Dear colleague,

The position of the maximum of a thermal spectrum depends on two choices that you make when you record it. One is whether you add up energy or count photons. The other is whether your channels have equal widths in frequency, in wavelength or on a logarithmic scale. I derive below one displacement law that covers all these choices, starting from the photon gas, and then evaluate it for a crucible of molten iron.

## Premises and conventions

1. The radiation fills a cavity of volume $V$. The interior is transparent and has refractive index 1, so frequency and wavelength obey $\nu\lambda=c$, and each wave vector carries two transverse polarisations.
2. The walls have one temperature $T$ and exchange energy with every mode by absorbing and emitting photons. The radiation is in equilibrium with them, and its photon number is unconstrained.
3. The modes are independent quantum harmonic oscillators. A mode of frequency $\nu$ that holds $n$ photons has the energy $nh\nu$, counted from its ground state.
4. The cavity is large compared with the wavelengths considered, and sums over modes are taken in the large-volume limit, as integrals.
5. You observe through an opening of area $A$ in a thin wall. The opening is small enough to leave the equilibrium undisturbed, and wide enough compared with the wavelengths for photons to cross it along straight rays.

With $h$ the Planck constant, $k_B$ the Boltzmann constant and $c$ the speed of light, I use the dimensionless photon energy

$$x=\frac{h\nu}{k_BT}=\frac{c_2}{\lambda T},\qquad c_2=\frac{hc}{k_B},\tag{1}$$

where $c_2$ = 14388 µm K. A spectral density is the amount contained in a small interval divided by the absolute width of that interval. It is therefore positive whichever way the axis runs.

## The photon gas

By Weyl's theorem, the number of modes per unit volume in the large-volume limit does not depend on the shape of the cavity. We may therefore count in a cube of side $L$ with periodic boundary conditions. Each component of the wave vector $\mathbf k$ is then an integer multiple of $2\pi/L$, so one wave vector occupies a volume $(2\pi)^3/V$ of $\mathbf k$ space. The modes with frequencies below $\nu$ fill a sphere of radius $2\pi\nu/c$. With two polarisations their number is

$$2\cdot\frac{4\pi}{3}\left(\frac{2\pi\nu}{c}\right)^3\frac{V}{(2\pi)^3}=\frac{8\pi V\nu^3}{3c^3}.$$

Differentiating with respect to $\nu$ and dividing by $V$ gives the number of modes per unit volume and unit frequency,

$$g(\nu)=\frac{8\pi\nu^2}{c^3}.\tag{2}$$

The energies of the modes add, and no constraint ties their photon numbers together. The canonical partition function is thus a product of one factor for each mode, and each factor is a geometric series:

$$Z=\sum_{n=0}^{\infty}e^{-nx}=\frac{1}{1-e^{-x}}.$$

The probability of finding $n$ photons in the mode is $e^{-nx}/Z$. Differentiating the series with respect to $x$ brings down a factor $-n$, so the mean photon number is

$$\bar n=-\frac{d\ln Z}{dx}=\frac{e^{-x}}{1-e^{-x}}=\frac{1}{e^x-1}.\tag{3}$$

The cavity therefore holds $g(\nu)\,\bar n\,d\nu$ photons per unit volume in the interval $d\nu$.

## What leaves the opening

The occupation (3) does not depend on the direction of $\mathbf k$, so a fraction $d\Omega/4\pi$ of the photons travels within the solid angle $d\Omega$. Let $\theta$ be the angle between their direction and the outward normal of the opening. Those that cross it during a time $dt$ are the ones inside an oblique cylinder of volume $Ac\cos\theta\,dt$. Summing over the outward hemisphere, we find that the flux per unit area is the number density multiplied by

$$\frac{c}{4\pi}\,2\pi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac c4.$$

This factor is independent of frequency, so the spectrum inside the cavity and the spectrum of the escaping flux have their maxima at the same place.

To treat photon counting and energy measurement together, give each photon the weight $(h\nu)^s$. Then $s=0$ counts photons and $s=1$ adds up energy. Let $\Phi_s$ be the weighted flux per unit area of the opening. Multiplying (2), (3), the weight and $c/4$ gives Planck's law in the form

$$\frac{d\Phi_s}{d\nu}=\frac{2\pi}{c^2}\,\frac{\nu^2\,(h\nu)^s}{e^x-1}.\tag{4}$$

## Changing the spectral axis

Start with the logarithmic axis $\ln(\nu/\nu_0)$, where $\nu_0$ is any fixed reference frequency. Its element is $d\ln\nu=d\nu/\nu$, so the density on this axis is (4) multiplied by $\nu$. Substituting $\nu=k_BTx/h$ yields

$$\frac{d\Phi_s}{d\ln\nu}=C_s\,f_{3+s}(x),\qquad C_s=\frac{2\pi\,(k_BT)^{3+s}}{h^3c^2},\tag{5}$$

where I have introduced the family of functions

$$f_m(x)=\frac{x^m}{e^x-1}.\tag{6}$$

Since $|d\lambda|/\lambda=|d\nu|/\nu$, equation (5) is also the density per logarithmic interval of wavelength.

Now take an axis $y=a\nu^p$, with constants $a>0$ and $p\ne0$. Frequency, photon energy and wavenumber have $p=1$; wavelength has $p=-1$ and $a=c$. An interval $dy$ and the corresponding interval $d\ln\nu$ contain the same photons. The density $S$ on the new axis must therefore satisfy

$$S\,|dy|=\frac{d\Phi_s}{d\ln\nu}\,|d\ln\nu|,\qquad |dy|=|p|\,y\,|d\ln\nu|.$$

Write $y=y_Tx^p$, with $y_T=a\,(k_BT/h)^p$. Dividing (5) by $|p|\,y$ then lowers the power of $x$ by $p$:

$$S=\frac{C_s}{|p|\,y_T}\,f_m(x),\qquad m=3+s-p.\tag{7}$$

The rule for $m$ includes the logarithmic axis (5) if we assign to it $p=0$ and use the prefactor $C_s$. The six combinations of weight and axis have these exponents:

| Quantity recorded | Per frequency, $p=1$ | Per logarithmic interval, $p=0$ | Per wavelength, $p=-1$ |
|---|---|---|---|
| Photons, $s=0$ | $m=2$ | $m=3$ | $m=4$ |
| Energy, $s=1$ | $m=3$ | $m=4$ | $m=5$ |

For example, the energy flux per unit frequency, $M_\nu$, and that per unit wavelength, $M_\lambda$, follow from (7) with $y_T=k_BT/h$ and $y_T=hc/k_BT$ respectively:

$$M_\nu=\frac{2\pi h\nu^3}{c^2}\,\frac{1}{e^x-1},\qquad M_\lambda=\frac{2\pi hc^2}{\lambda^5}\,\frac{1}{e^x-1}=\frac{\nu^2}{c}\,M_\nu.\tag{8}$$

If you convert a plot of $M_\nu$ into one of $M_\lambda$, you must thus relabel the abscissa and also multiply the ordinate by $\nu^2/c$.

## Locating the maximum

At fixed $T$ the prefactor in (7) is a constant, and $y$ is a strictly monotonic function of $x$. The maximum of $S$ along its own axis is therefore at the maximum of $f_m(x)$ for $x>0$. Taking the logarithm of (6) and differentiating gives

$$\frac{d\ln f_m}{d\ln x}=m-\varphi(x),\qquad \varphi(x)=\frac{x}{1-e^{-x}}=x+\frac{x}{e^x-1}.\tag{9}$$

The function $\varphi$ is the same for every representation. It tends to 1 as $x\to0$ and grows without bound as $x\to\infty$. Its derivative is

$$\varphi'(x)=\frac{e^{-x}\,(e^x-1-x)}{(1-e^{-x})^2},\tag{10}$$

which is positive because $e^x>1+x$ for $x>0$. Hence $\varphi$ takes each value above 1 once.

For $m\le1$ the slope (9) is negative at every $x>0$, and the spectrum has no maximum at a positive frequency. For $m>1$ the slope changes sign once, from positive to negative. The spectrum then has a single maximum, at the point $x_m$ where $\varphi(x_m)=m$. Multiplying this condition by $1-e^{-x_m}$ gives

$$\boxed{\,x_m=m\,\bigl(1-e^{-x_m}\bigr),\qquad x_m>0.\,}\tag{11}$$

The multiplication introduces the additional root $x=0$, which the condition $x_m>0$ excludes.

Two properties of the root follow from (9) and (10). First, $x_m$ increases with $m$, because $\varphi$ increases with $x$. Second, the term $x/(e^x-1)$ lies between 0 and 1, so $x<\varphi(x)<x+1$, and therefore

$$m-1<x_m<m.\tag{12}$$

To solve (11), write it as $x_m-m=-m\,e^{-x_m}$ and multiply both sides by $e^{x_m-m}$:

$$(x_m-m)\,e^{x_m-m}=-m\,e^{-m}.$$

This has the form $we^w=z$, which defines the Lambert function $w=W(z)$. By (12), $w=x_m-m$ lies between $-1$ and 0. That selects the principal branch $W_0$, on which $w\ge-1$, and so

$$x_m=m+W_0\!\left(-m\,e^{-m}\right).\tag{13}$$

## The displacement law

Equation (11) does not contain the temperature, so $x_m$ is a pure number fixed by the representation. Let $\nu_m$ be the frequency of the photons at the maximum and $\lambda_m=c/\nu_m$ their wavelength. Inserting $x_m$ in (1) gives the displacement law for all the representations together:

$$\boxed{\,\frac{\nu_m}{T}=\frac{k_B}{h}\,x_m,\qquad \lambda_mT=\frac{c_2}{x_m}.\,}\tag{14}$$

It holds under premises 1 to 5 for every $m>1$. In each representation the frequency of the maximum is proportional to $T$, and the representation sets the constant of proportionality. Evaluating (13) and (14) gives:

| $m$ | Spectrum | $x_m$ | $\lambda_mT$ (µm K) | $\nu_m/T$ (GHz/K) |
|---|---|---|---|---|
| 2 | photons per frequency | 1.594 | 9028 | 33.21 |
| 3 | energy per frequency; photons per logarithmic interval | 2.821 | 5099 | 58.79 |
| 4 | energy per logarithmic interval; photons per wavelength | 3.921 | 3670 | 81.69 |
| 5 | energy per wavelength | 4.965 | 2898 | 103.5 |

The last row is Wien's displacement law for $M_\lambda$. The maximum of $M_\lambda$ and the maximum of $M_\nu$ belong to different photons, for (14) gives $\lambda_5\nu_3/c=x_3/x_5$ = 0.568. You can see the reason in (8). Where $M_\nu$ is stationary, the factor $\nu^2/c$ still rises with frequency, with logarithmic slope 2. The maximum of $M_\lambda$ therefore lies at a higher frequency.

The height of the maximum follows as well. Equation (11) gives $e^{x_m}-1=x_m/(m-x_m)$, so

$$f_m(x_m)=x_m^{\,m-1}\,(m-x_m),\tag{15}$$

which is independent of temperature. The prefactor in (7) is proportional to $T^{3+s-p}=T^m$. The exponent that fixes the position of the maximum thus also fixes the growth of its height: the peak of $M_\nu$ grows as $T^3$, and that of $M_\lambda$ as $T^5$.

## Quantities that do not depend on the axis

We constructed (7) so that corresponding intervals contain the same flux. The flux in a band between two given photon energies is consequently the same on every axis. By (5), with $d\ln\nu=dx/x$, the flux carried by photons above a given $x$ is $C_sJ_{2+s}(x)$, where

$$J_r(x)=\int_x^\infty\frac{t^r}{e^t-1}\,dt.$$

Expand $1/(e^t-1)=\sum_{j\ge1}e^{-jt}$. All terms are positive, so the monotone convergence theorem allows us to integrate term by term. Repeated integration by parts gives

$$J_2(x)=\sum_{j=1}^\infty e^{-jx}\left(\frac{x^2}{j}+\frac{2x}{j^2}+\frac{2}{j^3}\right),\tag{16}$$

$$J_3(x)=\sum_{j=1}^\infty e^{-jx}\left(\frac{x^3}{j}+\frac{3x^2}{j^2}+\frac{6x}{j^3}+\frac{6}{j^4}\right).\tag{17}$$

At $x=0$ these sums are $J_2(0)=2\zeta(3)$ and $J_3(0)=6\zeta(4)=\pi^4/15$, with $\zeta$ the Riemann zeta function. The total photon flux and the total energy flux are therefore

$$\Phi_0=\frac{4\pi\zeta(3)\,(k_BT)^3}{h^3c^2},\qquad \Phi_1=\frac{2\pi^5(k_BT)^4}{15\,h^3c^2},\tag{18}$$

the second being the Stefan–Boltzmann law. The fraction of the energy carried at wavelengths shorter than $c_2/(xT)$ is

$$G(x)=\frac{15}{\pi^4}\,J_3(x).\tag{19}$$

This gives you a marker of the spectrum that is the same on every axis, namely the median. Since $G$ falls strictly from 1 to 0, the equation $G(x)=1/2$ has one root, which is $x$ = 3.503. It lies between $x_3$ and $x_4$. The median obeys a displacement law of its own, $\lambda T$ = 4107 µm K. It still depends on the weight: half of the photons lie above the root of $J_2(x)=\zeta(3)$, which is $x$ = 2.357.

## Reading a temperature from a maximum

Suppose that your channels have equal widths $\Delta y$ and that your instrument registers a fraction $\eta(\nu)$ of the photons leaving the opening. In the limit of narrow channels the signal per channel is $A\,\eta\,S\,\Delta y$. Suppose further that $\eta\propto\nu^q$, with a constant $q$, over a scanned range that contains the maximum. The signal is then proportional to $x^qf_m(x)=f_{m+q}(x)$. Provided $m+q>1$, equations (11) to (14) apply with $m$ replaced by $m+q$.

Let the recorded curve have the exponent $m'$, so that its maximum is at the wavelength $c_2/(x_{m'}T)$. If you evaluate this wavelength with the constant for an exponent $m$, equation (14) returns the apparent temperature

$$T_{\rm app}=T\,\frac{x_{m'}}{x_m}.\tag{20}$$

For a small difference $q=m'-m$ we can expand this ratio. Differentiating $\varphi(x_m)=m$ with respect to $m$ gives $dx_m/dm=1/\varphi'(x_m)$. Equation (10) can be rearranged as $x\varphi'=\varphi-\varphi^2e^{-x}$. At the maximum $\varphi=m$ and $e^{-x_m}=1-x_m/m$, so

$$\kappa_m\equiv x_m\,\varphi'(x_m)=m\,(x_m-m+1),\qquad \frac{d\ln x_m}{dm}=\frac{1}{\kappa_m}.\tag{21}$$

The number $\kappa_m$ is positive by (12). By (9) it is also the magnitude of the second derivative of $\ln f_m$ with respect to $\ln x$ at the maximum, so a given slope of the efficiency displaces a flatter maximum further. To first order in $q$,

$$T_{\rm app}-T=\frac{q}{\kappa_m}\,T.\tag{22}$$

## Illustration: molten iron at 1811 K

Take an evaporation cell that supplies the iron for a silicide film: an enclosed crucible holding molten iron at $T$ = 1811 K, with a circular opening of assumed diameter 2 mm. I treat it as a model cavity. The melt and the walls are assumed to share this temperature, the vapour is assumed transparent with refractive index 1, and the remaining premises are taken to hold. Equation (4) contains no property of the enclosure other than $T$, so the following numbers need no optical constant of iron. They describe the radiation leaving the opening of this model cavity.

The scales are $k_BT$ = 0.1561 eV and $c_2/T$ = 7.945 µm. Equations (14) and (19) give:

| Spectrum | $m$ | $\lambda_m$ (µm) | $\nu_m$ (THz) | $h\nu_m$ (eV) | Energy at shorter wavelengths (%) |
|---|---|---|---|---|---|
| photons per frequency | 2 | 4.985 | 60.1 | 0.249 | 89.1 |
| energy per frequency; photons per logarithmic interval | 3 | 2.816 | 106.5 | 0.440 | 64.6 |
| energy per logarithmic interval; photons per wavelength | 4 | 2.026 | 147.9 | 0.612 | 41.8 |
| energy per wavelength | 5 | 1.600 | 187.4 | 0.775 | 25.0 |

The four maxima of this one radiation field span a factor of 3.12 in wavelength. By (18), the opening emits $A\Phi_1$ = 1.92 W, carried by $A\Phi_0$ = 2.84 × 10¹⁹ photons per second. Half of the power lies at wavelengths below 2.268 µm. The band between the maxima of $M_\lambda$ and $M_\nu$ carries $A\Phi_1\,[G(x_3)-G(x_5)]$ = 0.759 W, whether you integrate over wavelength or over frequency.

The wavelength $\lambda$ of the photons serves in the figure as a common abscissa for the four spectra at $T$ = 1811 K, each remaining a density on its own axis and divided by its peak value, $S/S_{\max}=f_m(x)/f_m(x_m)$. As $m$ falls from 5 to 2, you see the maximum flatten and move from 1.600 µm to 4.985 µm, although the radiation is the same. The vertical line marks the median of the energy, which is the same on every axis and lies between the maxima for $m=4$ and $m=3$.

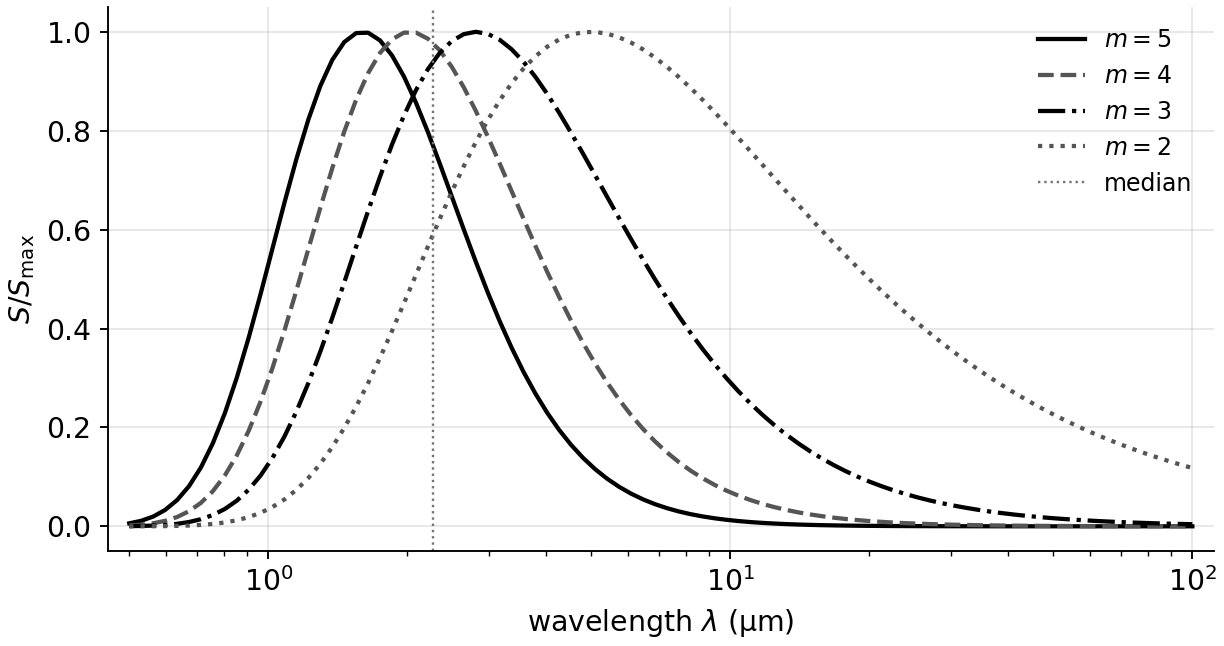

If you record energy in channels of equal wavelength width with constant efficiency, you will find the maximum at 1.600 µm, and the constant for $m=5$ returns 1811 K. An uncorrected efficiency with an assumed exponent $q$ = 0.1 raises this reading by 37.49 K according to (20). The first-order formula (22), with $\kappa_5$ = 4.826, gives 37.53 K.

If you instead count photons in the same channels with constant efficiency, the maximum is at 2.026 µm. Evaluated with the constant for $m=5$, it would give an apparent temperature of 1430 K. The constant that belongs to this measurement is $\lambda_4T$ = 3670 µm K, and with it you recover the 1811 K of the melt.